\paragraph{The line under comment.} A hemispherical pore tip of radius $r$ in n-type germanium is surrounded by a depletion shell that ends at radius $R$. For donor density $N$ and permittivity $\varepsilon$, the voltage across the shell and the peak field are
\begin{equation}
V=\frac{qN}{6\varepsilon}\left(\frac{2R^3}{r}-3R^2+r^2\right),\qquad
E_{\max}=\frac{qN\,(R^3-r^3)}{3\varepsilon r^2}.
\label{claim}
\end{equation}
When $r/R\to0$, the product $rE_{\max}/V$ tends to 1. A breakdown field $E_{\mathrm{bd}}$ then fixes a tip radius that approaches $V/E_{\mathrm{bd}}$ in the same limit. The comments below derive each part and settle what ``$r$ much smaller than $R$'' demands of voltage and doping.

\paragraph{Premises and signs.} Both radii are measured from the centre of the hemisphere, so the shell has thickness $R-r$, not $R$. The elementary charge $q$ is positive, and $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform. Five premises are used.

(a) For $r<\rho<R$ all donors are ionized and mobile carriers contribute no charge, so the charge density is $+qN$.

(b) For $\rho>R$ the semiconductor is neutral and free of field, and no sheet of charge sits at $\rho=R$.

(c) The tip surface is an equipotential.

(d) No electric flux crosses the flat annulus that closes the half shell at the equator of the tip.

(e) The donor charge is treated as continuous.

The voltage $V>0$ is the potential of the neutral bulk minus the potential of the tip surface. It excludes any drop in the electrolyte or along the wafer. The symbol $E$ denotes the magnitude of the field.

\paragraph{Why a half sphere may borrow the full sphere's field.} Take a full spherical shell with the same charge density. By symmetry its field is radial. On the equatorial plane the radial direction lies within the plane, so the normal component vanishes there, as premise (d) demands. The full-sphere potential, restricted to the half shell, therefore satisfies Poisson's equation and all the boundary conditions.

It is also the one solution for given potentials at $r$ and $R$. Let $u$ be the difference of two solutions. Then $\nabla^2u=0$, with $u=0$ on both curved surfaces and zero normal derivative on the annulus. Green's first identity gives
\begin{equation}
\int|\nabla u|^2\,dv=\oint u\,\frac{\partial u}{\partial n}\,dA=0 .
\end{equation}
Hence $u$ is constant, and its value on the curved surfaces makes it zero.

\paragraph{Where to close the Gaussian surface.} A surface that encloses the tip would require the unknown charge on the tip. Instead, enclose the part of the half shell between $\rho$ and $R$. Its boundary has three pieces. The outer hemisphere carries no flux, because premise (b) makes the displacement zero at $R$. The annulus carries no flux by premise (d). On the inner hemisphere the outward normal points towards the centre, so the flux of displacement is $-2\pi\rho^2\varepsilon E_\rho$, where $E_\rho$ is the radial component. Gauss's law reads
\begin{equation}
-2\pi\rho^2\varepsilon E_\rho
=qN\int_\rho^R2\pi s^2\,ds
=\frac{2\pi qN}{3}(R^3-\rho^3).
\end{equation}
Therefore
\begin{equation}
E_\rho=-\frac{qN}{3\varepsilon}\,\frac{R^3-\rho^3}{\rho^2},\qquad
E(\rho)=|E_\rho|=\frac{qN}{3\varepsilon}\left(\frac{R^3}{\rho^2}-\rho\right).
\label{field}
\end{equation}
The minus sign says that the field points from the donors to the tip. The factors $2\pi$ cancel, which is why the hemisphere and the full sphere share one formula.

\paragraph{Why the peak is at the tip.} Differentiate the magnitude in \eqref{field}:
\begin{equation}
\frac{dE}{d\rho}=-\frac{qN}{3\varepsilon}\left(\frac{2R^3}{\rho^3}+1\right)<0 .
\end{equation}
The field falls all the way from $r$ to $R$. Its largest value is $E(r)$, which is the second formula of \eqref{claim}.

\paragraph{The omitted integral.} Since $E_\rho=-d\phi/d\rho$, the potential rises from the tip to the bulk, and
\begin{equation}
V=\phi(R)-\phi(r)=\int_r^R E(\rho)\,d\rho .
\end{equation}
The two terms of \eqref{field} integrate to
\begin{align}
V&=\frac{qN}{3\varepsilon}\left[R^3\left(\frac1r-\frac1R\right)-\frac{R^2-r^2}{2}\right]\notag\\
&=\frac{qN}{3\varepsilon}\left[\frac{R^3}{r}-\frac{3R^2}{2}+\frac{r^2}{2}\right].
\end{align}
Taking a factor $1/2$ out of the bracket gives the first formula of \eqref{claim}. The coefficient 3 of $R^2$ has two sources: the upper limit of the $1/\rho^2$ term supplies 2, and the linear term supplies 1.

\paragraph{A check by Poisson's equation.} With $\phi(R)=0$, the same integral from a general $\rho$ gives
\begin{equation}
\phi(\rho)=-\frac{qN}{6\varepsilon}\left(\frac{2R^3}{\rho}-3R^2+\rho^2\right).
\end{equation}
The term in $1/\rho$ and the constant have zero Laplacian for $\rho>0$, while $\nabla^2\rho^2=6$. Thus $\nabla^2\phi=-qN/\varepsilon$, with the sign and the factor that the donor charge requires.

\paragraph{$R$ is not a free length.} At fixed voltage, a change of $r$ also changes $R$. Holding $R$ fixed while $r$ shrinks would describe a rising voltage. To follow one voltage, define
\begin{equation}
\kappa=\frac{qN}{\varepsilon},\qquad x=\frac Rr>1 .
\end{equation}
The formulas in \eqref{claim} become
\begin{equation}
V=\frac{\kappa r^2}{6}(x-1)^2(2x+1),\qquad
E_{\max}=\frac{\kappa r}{3}(x^3-1),
\label{scaled}
\end{equation}
where $2x^3-3x^2+1=(x-1)^2(2x+1)$ was used. The derivative of this polynomial is $6x(x-1)$, which is positive for $x>1$. The polynomial rises from 0 without bound, so each pair $(V,r)$ has one value of $x$ and one depletion radius. At fixed $V$ a smaller $r$ requires a larger $x$. In particular $x\to\infty$ as $r\to0$, so a sufficiently sharp tip does reach the regime $r\ll R$, even though $R$ changes on the way.

\paragraph{The limit, with its remainder.} Divide the two expressions in \eqref{scaled} and use $x^3-1=(x-1)(x^2+x+1)$:
\begin{equation}
\frac{rE_{\max}}{V}=\frac{2(x^2+x+1)}{(x-1)(2x+1)}=1+\delta(x),\qquad
\delta(x)=\frac{3(x+1)}{(x-1)(2x+1)} .
\label{ratio}
\end{equation}
To see the second form, subtract the denominator $2x^2-x-1$ from the numerator $2x^2+2x+2$. What remains is $3x+3$.

For large $x$, $\delta$ tends to zero and $x\delta\to3/2$. This proves that $rE_{\max}/V\to1$. For every finite $x>1$ the remainder is positive, so $V/r$ is a lower bound on the peak field.

The remainder also falls steadily. Partial fractions give
\begin{equation}
\delta=\frac{2}{x-1}-\frac1{2x+1},\qquad
\frac{d\delta}{dx}=-\frac2{(x-1)^2}+\frac2{(2x+1)^2}<0,
\end{equation}
because $2x+1>x-1>0$. A chosen tolerance on $\delta$ is therefore a lower limit on $x$. For a tolerance of 0.1, the limit is $R/r=$ 16.4.

\paragraph{Removing both radii.} The ratio $R/r$ is unknown until the tip radius is known, so it is an awkward test for a planned voltage. Square $E_{\max}$ in \eqref{scaled} and divide by $\kappa V$. The radius cancels:
\begin{equation}
\frac{E_{\max}^2}{\kappa V}=g(x),\qquad
g(x)=\frac{2(x^2+x+1)^2}{3(2x+1)} .
\label{g}
\end{equation}
Its logarithmic derivative is
\begin{equation}
\frac{1}{g}\frac{dg}{dx}=\frac{2(2x+1)}{x^2+x+1}-\frac{2}{2x+1}
=\frac{6x(x+1)}{(x^2+x+1)(2x+1)}>0 .
\end{equation}
So $g$ increases from $g(1)=2$ without bound. At fixed $V$ and $N$, reducing $r$ raises $x$, and raising $x$ raises $E_{\max}$. A sharper tip has the higher peak field, with the motion of the depletion edge fully included.

\paragraph{What the blunt limit adds.} As $r\to\infty$ at fixed $V$, \eqref{scaled} forces $x\to1$, and \eqref{g} gives
\begin{equation}
E_{\max}\to\sqrt{2\kappa V}=\sqrt{\frac{2qNV}{\varepsilon}} .
\label{planar}
\end{equation}
This is the field at a flat depleted surface. To confirm it, put $R=r+W$ in \eqref{claim} and let $r\to\infty$ at fixed $W$. The result is $E_{\max}\to\kappa W$ and $V\to\kappa W^2/2$, and eliminating $W$ returns \eqref{planar}. The flat-surface field is a second lower bound on the field at the tip.

\paragraph{What ``breakdown selects $r$'' means.} Add a local threshold premise: breakdown occurs when $E_{\max}\ge E_{\mathrm{bd}}$, with $E_{\mathrm{bd}}$ independent of $r$. Define
\begin{equation}
\lambda=\frac{E_{\mathrm{bd}}^2}{\kappa V}=\frac{\varepsilon E_{\mathrm{bd}}^2}{qNV} .
\end{equation}
At threshold $g(x)=\lambda$. Since $g$ rises steadily from 2, there is one root $x_{\mathrm{bd}}>1$ if $\lambda>2$, and none if $\lambda\le2$. The condition $\lambda>2$ says that the flat-surface field \eqref{planar} lies below $E_{\mathrm{bd}}$. If it does not, every finite tip radius is above threshold, and the criterion selects none.

When the root exists, \eqref{ratio} gives the threshold radius
\begin{equation}
r_{\mathrm{bd}}=\frac{V}{E_{\mathrm{bd}}}\left[1+\frac{3(x_{\mathrm{bd}}+1)}{(x_{\mathrm{bd}}-1)(2x_{\mathrm{bd}}+1)}\right],\qquad
g(x_{\mathrm{bd}})=\lambda .
\label{select}
\end{equation}
Tips with $r\le r_{\mathrm{bd}}$ meet the criterion, and blunter tips do not. Thus $r_{\mathrm{bd}}$ is the largest radius that can break down at the given voltage. It is the tip radius of a pore whose tip is held at threshold, which is the sense of ``selects'' here. The bracket exceeds 1, so $V/E_{\mathrm{bd}}$ underestimates this radius.

\paragraph{When the short formula is enough.} For large $x$, $g(x)$ approaches $x^3/3$ in ratio. Hence, to leading order for $\lambda\to\infty$,
\begin{equation}
x_{\mathrm{bd}}\simeq(3\lambda)^{1/3},\qquad
\frac{r_{\mathrm{bd}}E_{\mathrm{bd}}}{V}-1\simeq\frac{3}{2(3\lambda)^{1/3}} .
\end{equation}
The correction dies out as the inverse cube root of $\lambda$. Reducing it by a factor of 10 in this regime takes a $\lambda$ larger by $10^3$. Without the leading-order step, a relative excess of at most 0.1 requires $\lambda\ge$ 1630. This is the condition on field, voltage and doping that stands behind the words ``$r$ much smaller than $R$''.

\paragraph{Numbers for an n-Ge mesopore tip.} The convention here is that a mesopore has a width between 2 and 50 nm, and the pore width is taken as $2r$. At 300 K the static relative permittivity of germanium is 16.2 (compiled value, Ioffe Institute). The model tip has donor density $N=$ 10¹⁶ cm$^{-3}$ and depletion voltage $V=$ 0.8 V. Its breakdown field is an assumed parameter, $E_{\mathrm{bd}}=$ 0.05 V/nm, so the radii below belong to the model.

First compare the voltage with the band gap, 0.66 eV at 300 K (compiled value, Wing 2021). With a uniform gap, the valence-band edge at the tip lies $qV$ above its bulk position. Because $qV$ exceeds the gap, that edge lies above the bulk conduction-band edge, so the valence band at the tip and the conduction band in the bulk overlap in energy.

Next test for a root. The given values yield
\begin{equation*}
\lambda=\frac{\varepsilon_r\varepsilon_0E_{\mathrm{bd}}^2}{qNV},
\end{equation*}
which is 280. This exceeds 2, so one threshold radius exists. The corresponding flat-surface field is 0.00423 V/nm, below the assumed threshold.

Solving $g(x)=\lambda$ gives $x_{\mathrm{bd}}=$ 8.88. The short formula gives $V/E_{\mathrm{bd}}=$ 16 nm, and the bracket in \eqref{select} equals 1.20. The results are
\begin{itemize}
\item threshold tip radius $r_{\mathrm{bd}}=$ 19.2 nm;
\item pore width $2r_{\mathrm{bd}}=$ 38.4 nm, within the mesopore range;
\item depletion radius $R=$ 171 nm;
\item shell thickness $R-r_{\mathrm{bd}}=$ 151 nm.
\end{itemize}

The short formula can also be tested through the field it implies. A tip of radius $V/E_{\mathrm{bd}}$ at the same voltage has, by \eqref{scaled}, a peak field of 0.0588 V/nm. That is above threshold, so the tip can be blunter and still break down. To bring the excess of $r_{\mathrm{bd}}$ over $V/E_{\mathrm{bd}}$ down to 0.1 at the same voltage and breakdown field, the donor density would have to fall to 1.72 × 10¹⁵ cm$^{-3}$. For the stated doping, the threshold radius of the model tip is 19.2 nm.

The tip radius $r$ is varied in the plot of the peak field, with the voltage fixed at 0.8 V and the donor density at 10¹⁶ cm$^{-3}$. The full result lies above both lower bounds, approaching $V/r$ for sharp tips and the flat-surface field for blunt ones. It meets the assumed breakdown field of 0.05 V/nm at $r_{\mathrm{bd}}$, a larger radius than the one at which $V/r$ does.

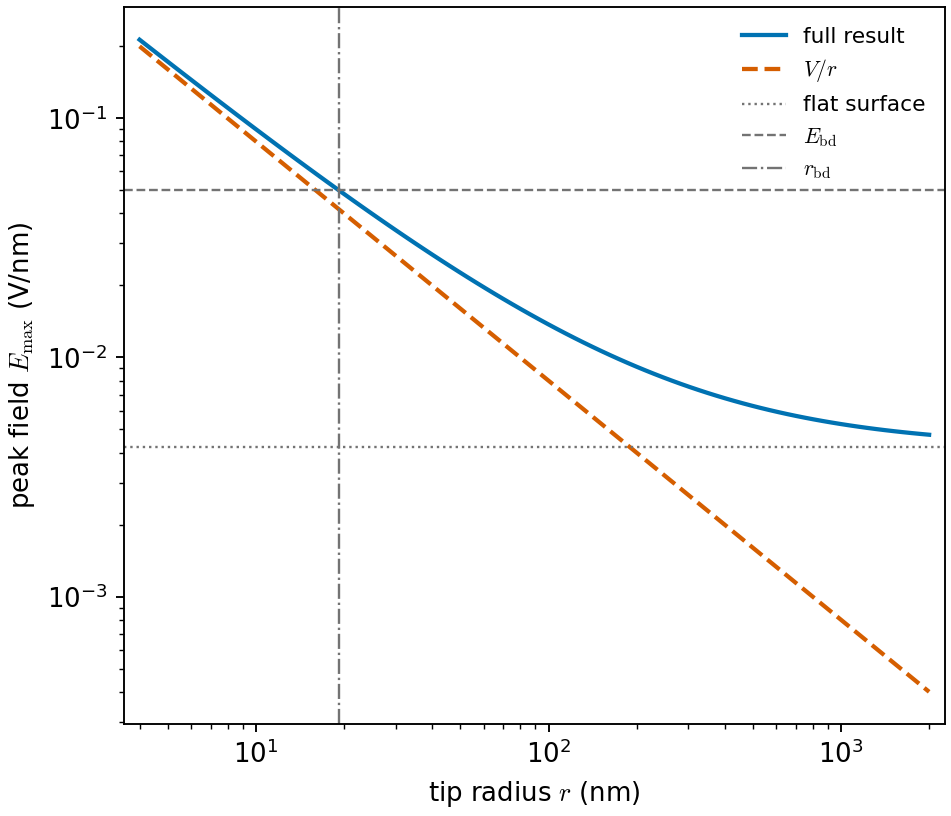

